# Refresh rate of a DRAM row whose accesses restart the retention timer

Let accesses to a row form a Poisson process of rate $r$. Each access fully restores the cells and resets the row's timer. A refresh is issued when a fixed time $T$ has passed without a restore, and it resets the timer too. Accesses and refreshes take no time in this model.

## The rate

Let $m$ be the mean time from one refresh to the next. Either the first access comes at some $t<T$ and the wait starts again, or no access comes and the refresh occurs at $T$:

$$m=\int_0^T (t+m)\,r e^{-rt}\,dt+T e^{-rT}=\frac{1-e^{-rT}}{r}+m\left(1-e^{-rT}\right).$$

Solving for $m$ gives $m=(e^{rT}-1)/r$. Refreshes are renewal points with a finite mean spacing, so by the renewal theorem their long-run rate is

$$f=\frac1m=\frac{r}{e^{rT}-1}.$$

## Dimensional analysis

The inputs are a rate $r$ and a time $T$. Their one independent dimensionless group is $x=rT$, the mean number of accesses in a retention time. Hence

$$fT=g(x),\qquad g(x)=\frac{x}{e^x-1}.$$

Scaling $T$ by a factor and $r$ by its inverse leaves $x$ unchanged and scales $f$ like $r$.

## Idle rows: $x\ll1$

From $e^x-1=x\,(1+x/2+x^2/6+\dots)$, inversion of the bracket gives

$$g=1-\frac x2+\frac{x^2}{12}+\dots,\qquad f=\frac1T-\frac r2+\frac{r^2T}{12}+\dots$$

The term $-r/2$ has a direct meaning. A rare access falls uniformly within a refresh interval, so it postpones the next refresh by $T/2$ on average. To this order, each access saves half a refresh.

The two ways of reaching this regime differ:

- **$r\to0$ at fixed $T$:** the correction $-r/2$ vanishes, and $f\to1/T$.
- **$T\to0$ at fixed $r$:** $f$ grows as $1/T$. The offset $-r/2$ remains, but its share of $f$ vanishes.

## Busy rows: $x\gg1$

Factoring out $e^x$ and expanding the geometric series gives

$$f=\frac{r e^{-x}}{1-e^{-x}}=r e^{-rT}\left(1+e^{-rT}+\dots\right).$$

The leading form is the access rate times the probability $e^{-rT}$ that a gap between accesses exceeds $T$. The correction counts gaps long enough for a second refresh.

- **$T\to\infty$ at fixed $r$:** the leading form of $f$ falls as a pure exponential in $T$.
- **$r\to\infty$ at fixed $T$:** the exponential carries a prefactor $r$, and $f$ still tends to zero.

The exponential tail comes from the random gaps. With equally spaced accesses and $1/r<T$, no gap reaches $T$ and no refresh is issued.

## Sensitivity between the limits

Logarithmic derivatives give the local exponents:

$$\frac{\partial\ln f}{\partial\ln T}=-\frac{x}{1-e^{-x}},\qquad
\frac{\partial\ln f}{\partial\ln r}=1-\frac{x}{1-e^{-x}}.$$

Since $1-e^{-x}<x$ for $x>0$, both are negative: $f$ falls with either parameter. For a doubled retention time,

$$\frac{f(r,2T)}{f(r,T)}=\frac{e^x-1}{e^{2x}-1}=\frac1{e^x+1}.$$

The rate is halved in the idle limit and divided by about $e^x$ in the busy limit.

## Where the crossovers lie

The leading forms of $g$ are $1$ and $xe^{-x}$. The second has its maximum $1/e$ at $x=1$, so the two curves never meet. A crossover can instead be set where their errors relative to $g$ are equal in size:

$$\frac{e^x-1-x}{x}=e^{-x}.$$

The left side rises from zero and the right side falls from one towards zero, so there is one root, $x=$ 0.737. Both leading forms are then off by 47.9 percent.

The plot below shows $g(x)$ with its two leading forms, and the vertical line marks the equal-error crossover. The full result leaves the idle form $1$ as $x$ grows and merges with the busy form $xe^{-x}$ at large $x$. At the crossover it lies midway between them.

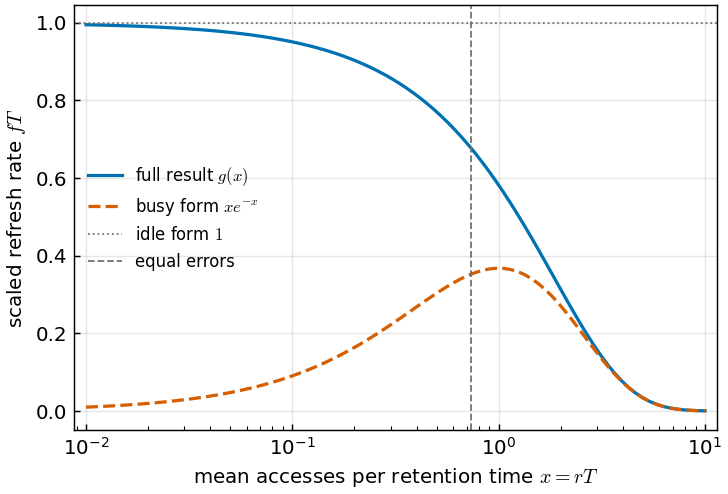

Two other markers answer different questions:

- **Refreshes equal accesses:** $f=r$ requires $e^x=2$, so $x=\ln2=$ 0.693.
- **Half the idle refresh rate:** $g=1/2$ requires $e^x=1+2x$, so $x=$ 1.26.

For a chosen relative tolerance of 0.05, the form $1/T$ suffices up to $x=$ 0.0968, and $re^{-rT}$ suffices from $x=$ 3.00 upward.

## Numbers for a randomly accessed row

The mean access interval $1/r=$ 64 ms gives $r=$ 15.6 s⁻¹. The three retention times below are assumed model parameters.

| $T$ (ms) | $x$ | $f$ (s⁻¹) | $1/T-r/2$ (s⁻¹) | $re^{-rT}$ (s⁻¹) |
|---:|---:|---:|---:|---:|
| 16 | 0.250 | 55.0 | 54.7 | 12.2 |
| 64 | 1 | 9.09 | 7.81 | 5.75 |
| 256 | 4 | 0.292 | −3.91 | 0.286 |

The negative entry shows the idle expansion used outside its regime: $1/T-r/2$ changes sign at $x=2$.

At $T=$ 64 ms the mean time between refreshes is 110 ms. Accesses remove 41.8 percent of the refreshes that an idle row would need. Doubling this $T$ divides the refresh rate by 3.72.

For this access rate, the equal-error crossover lies at $T=$ 47.2 ms, refreshes equal accesses at 44.4 ms, and the idle refresh rate is halved at 80.4 ms. In the leading busy form, each further 147 ms of retention time lowers the refresh rate tenfold, because $e^{-r\Delta T}=1/10$ at $\Delta T=(\ln10)/r$.